# Porosity of zinc oxide made from zincone: limits and scaling

## Mass balance and conventions

A flat zincone film of thickness $h_0$ and density $\rho_h$ is oxidised to a porous zinc oxide film of thickness $h_1$. Four premises hold:

- the film keeps its lateral area;
- no zinc is lost or added;
- zinc oxide is the only solid left;
- the pores are empty.

The density $\rho_h$ is mass divided by the outer volume of the hybrid film. The skeletal density $\rho_{ox}$ is the mass of oxide per volume of pore-free solid, so the porosity $\phi$ counts open and closed pores alike. The oxide yield $w$ is the mass of oxide formed per mass of hybrid, including any oxygen taken up from the gas.

Per unit area the hybrid yields an oxide mass $w\rho_h h_0$. If the local porosity at height $z$ is $p(z)$, the same mass is

$$\rho_{ox}\int_0^{h_1}[1-p(z)]\,dz=\rho_{ox}h_1(1-\phi),$$

where $\phi$ is the mean of $p$ over the thickness. Equating the two masses gives

$$\boxed{\phi=1-\frac{w\,\rho_h h_0}{\rho_{ox}h_1}}$$

## Dimensional analysis

The five quantities $h_0,h_1,\rho_h,\rho_{ox},w$ contain two independent dimensions, mass and length. They form three independent dimensionless groups:

$$s=\frac{h_1}{h_0},\qquad r=\frac{\rho_h}{\rho_{ox}},\qquad w.$$

The mass balance joins them into a single group, the solid fraction $x$:

$$\phi=1-x,\qquad x=\frac{\beta}{s},\qquad \beta=wr.$$

Here $\beta h_0=h_d$ is the thickness that the oxide would have without pores. Multiplying $h_0$ and $h_1$ by the same factor leaves $\phi$ unchanged.

## Numbers for a zincone model

The model hybrid has the assumed repeat unit $\mathrm{Zn(O_2C_2H_4)}$, which is oxidised by

$$\mathrm{Zn(O_2C_2H_4)}+\tfrac52\,\mathrm{O_2}\rightarrow\mathrm{ZnO}+2\,\mathrm{CO_2}+2\,\mathrm{H_2O}.$$

One formula unit of oxide forms per repeat unit, so $w=M_{\mathrm{ZnO}}/M_{\mathrm{hybrid}}=$ 0.649. The assumed densities are $\rho_h=$ 2.0 g/cm³ and $\rho_{ox}=$ 5.6 g/cm³. The results below belong to this model.

For $h_0=$ 100 nm and $h_1=$ 40 nm, $\beta=$ 0.232, the pore-free thickness is $h_d=$ 23.2 nm, and the porosity is $\phi=$ 0.421.

## Small and large regimes of each parameter

Vary one parameter and hold the other four fixed. Each parameter has a threshold, marked by a star, at which $x=1$ and the pores vanish.

**Parameters in the numerator.** For $q=w,\rho_h$ or $h_0$,

$$\phi=1-\frac{q}{q^*}.$$

For small $q$ the porosity tends to 1, with leading correction $-q/q^*$. The relation is linear, so no higher corrections follow. The upper end of the range is $q=q^*$.

**Parameters in the denominator.** For $q=\rho_{ox}$ or $h_1$,

$$\phi=1-\frac{q^*}{q}.$$

For large $q$ the porosity tends to 1, with correction $-q^*/q$. The lower end is $q=q^*$. Just above it, with $q=q^*(1+\delta)$,

$$\phi=\frac{\delta}{1+\delta}=\delta-\delta^2+\dots$$

Solid and pores occupy equal volumes at $x=1/2$. This crossover lies at $q^*/2$ for a numerator parameter and at $2q^*$ for a denominator parameter.

| Parameter | Threshold $q^*$ | Value at $\phi=1/2$ |
|---|---:|---:|
| $w$ | 1.12 | 0.560 |
| $\rho_h$ (g/cm³) | 3.45 | 1.73 |
| $h_0$ (nm) | 173 | 86.3 |
| $\rho_{ox}$ (g/cm³) | 3.24 | 6.49 |
| $h_1$ (nm) | 23.2 | 46.3 |

A calculated $\phi<0$ means that the oxide volume exceeds the film volume. At least one premise or input is then false.

## Collapse of the film: two limits and their crossover

Let the film shrink or keep its thickness, so that $\beta\le s\le1$ with $\beta<1$. The two ends have different leading corrections.

**Nearly complete collapse.** With $s=\beta(1+\delta)$, the first-order porosity is

$$\phi_d=\delta=\frac{s}{\beta}-1.$$

**Nearly no collapse.** With $s=1-\epsilon$,

$$\phi=1-\frac{\beta}{1-\epsilon}=1-\beta-\beta\epsilon-\beta\epsilon^2-\dots$$

The largest porosity in this range is therefore $1-\beta=$ 0.768, and the first-order form is

$$\phi_n=1-\beta-\beta(1-s)=1-2\beta+\beta s.$$

Setting $\phi_d=\phi_n$ gives $s(1/\beta-\beta)=2(1-\beta)$, hence

$$s_c=\frac{2\beta}{1+\beta},\qquad \phi(s_c)=\frac{1-\beta}{2}.$$

At the crossover the film has half of its largest porosity. In the model this occurs at $h_1=s_ch_0=$ 37.6 nm.

$h_1$ is varied from just above $h_d$ to $h_0$, with $h_0=$ 100 nm and $\beta=$ 0.232 held fixed, and the porosity $\phi$ is plotted with the smaller of $\phi_d$ and $\phi_n$. The first-order estimate follows $\phi$ near both ends and exceeds it most at the kink, where $h_1=s_ch_0$.

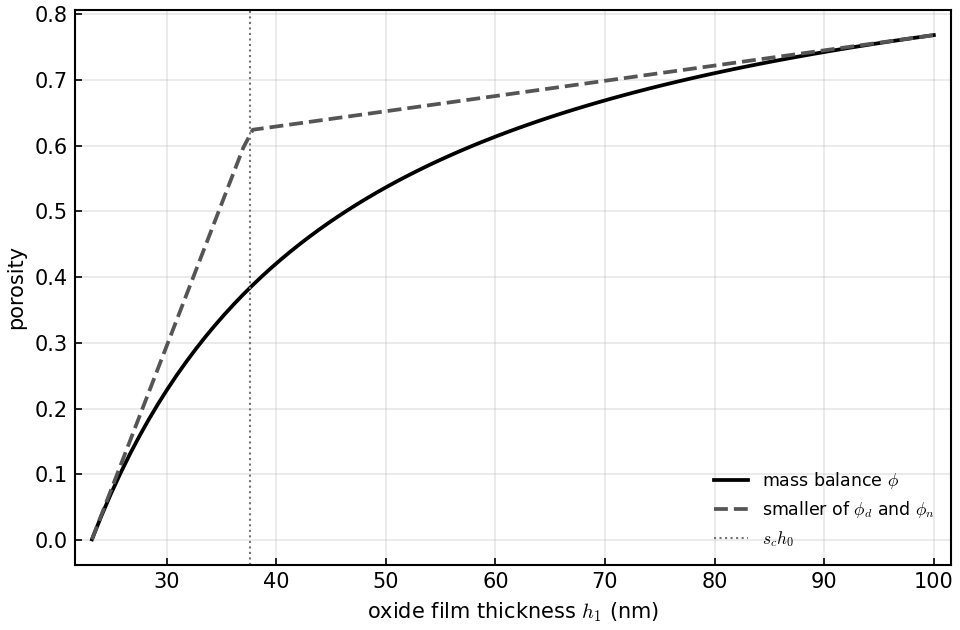

Since $d^2\phi/ds^2=-2\beta/s^3<0$, both tangent lines lie above the curve away from their points of contact. The smaller of the two is the closer estimate: use $\phi_d$ below $s_c$ and $\phi_n$ above it. The excess of each line grows with distance from its point of contact, so the largest excess of this combined estimate lies at $s_c$:

$$\frac{1-\beta}{1+\beta}-\frac{1-\beta}{2}=\frac{(1-\beta)^2}{2(1+\beta)}.$$

For the model it is 0.240. The table compares the mass balance with both lines at the same $h_0$.

| $h_1$ (nm) | $\phi$ | $\phi_d$ | $\phi_n$ |
|---:|---:|---:|---:|
| 25 | 0.0732 | 0.0789 | 0.595 |
| 40 | 0.421 | 0.726 | 0.629 |
| 60 | 0.614 | 1.59 | 0.676 |
| 90 | 0.743 | 2.88 | 0.745 |

## Length of the organic unit

Consider a model series $\mathrm{Zn(O_2C_{\it n}H_{2{\it n}})}$ with $r$ and $s$ held fixed. Its oxide yield is

$$w(n)=\frac{M_{\mathrm{ZnO}}}{M_{\mathrm{ZnO}}+M_{\mathrm O}+nM_{\mathrm{CH_2}}}=\frac{w_0}{1+n/n_c},$$

$$w_0=\frac{M_{\mathrm{ZnO}}}{M_{\mathrm{ZnO}}+M_{\mathrm O}},\qquad n_c=\frac{M_{\mathrm{ZnO}}+M_{\mathrm O}}{M_{\mathrm{CH_2}}}.$$

Treat $n$ as continuous, with $n=0$ as a formal end point. The two regimes are

$$\phi=1-\frac{w_0r}{s}\left(1-\frac{n}{n_c}+\dots\right)\quad(n\ll n_c),$$

$$\phi=1-\frac{w_0r}{s}\,\frac{n_c}{n}\left(1-\frac{n_c}{n}+\dots\right)\quad(n\gg n_c).$$

The leading terms of $w$ in the two regimes are equal at $n=n_c=$ 6.94, where $w=w_0/2$. The repeat unit of the model, $n=2$, lies below this crossover. Every member has $w<1$, whereas the threshold for $w$ in the first table exceeds 1. With the other inputs of that table fixed, every member of the series leaves pores.

## Loss of zinc

Now relax one premise: a fraction $\lambda$ of the zinc leaves the film, while $h_1$ is held at its measured value. The solid fraction becomes $(1-\lambda)x$, so

$$\phi_\lambda=1-(1-\lambda)(1-\phi)=\phi+\lambda(1-\phi).$$

For small $\lambda$ the correction to $\phi$ is $+\lambda(1-\phi)$. As $\lambda\to1$, the porosity approaches 1 with correction $-(1-\lambda)(1-\phi)$. The balance without loss therefore understates the porosity when zinc has left.

The added porosity equals the loss-free value at

$$\lambda_c=\frac{\phi}{1-\phi}.$$

This crossover lies within $\lambda\le1$ if $\phi\le1/2$. For the model film $\lambda_c=$ 0.726.

## Sensitivity to the measured thickness

Differentiation at fixed $\beta h_0$ gives

$$d\phi=(1-\phi)\frac{dh_1}{h_1},\qquad \frac{d\phi}{\phi}=\frac{1-\phi}{\phi}\,\frac{dh_1}{h_1}.$$

For $\phi<1/2$ a small relative thickness error is amplified; for $\phi>1/2$ it is reduced. At small $\phi$ the amplification tends to $1/\phi$, with leading correction $-1$. At $\phi=1-\eta$ with small $\eta$ it is $\eta+\eta^2+\dots$

The model film lies on the amplifying side, with a factor of 1.38. An assumed thickness error of 1 nm changes its porosity by 0.0145 to first order.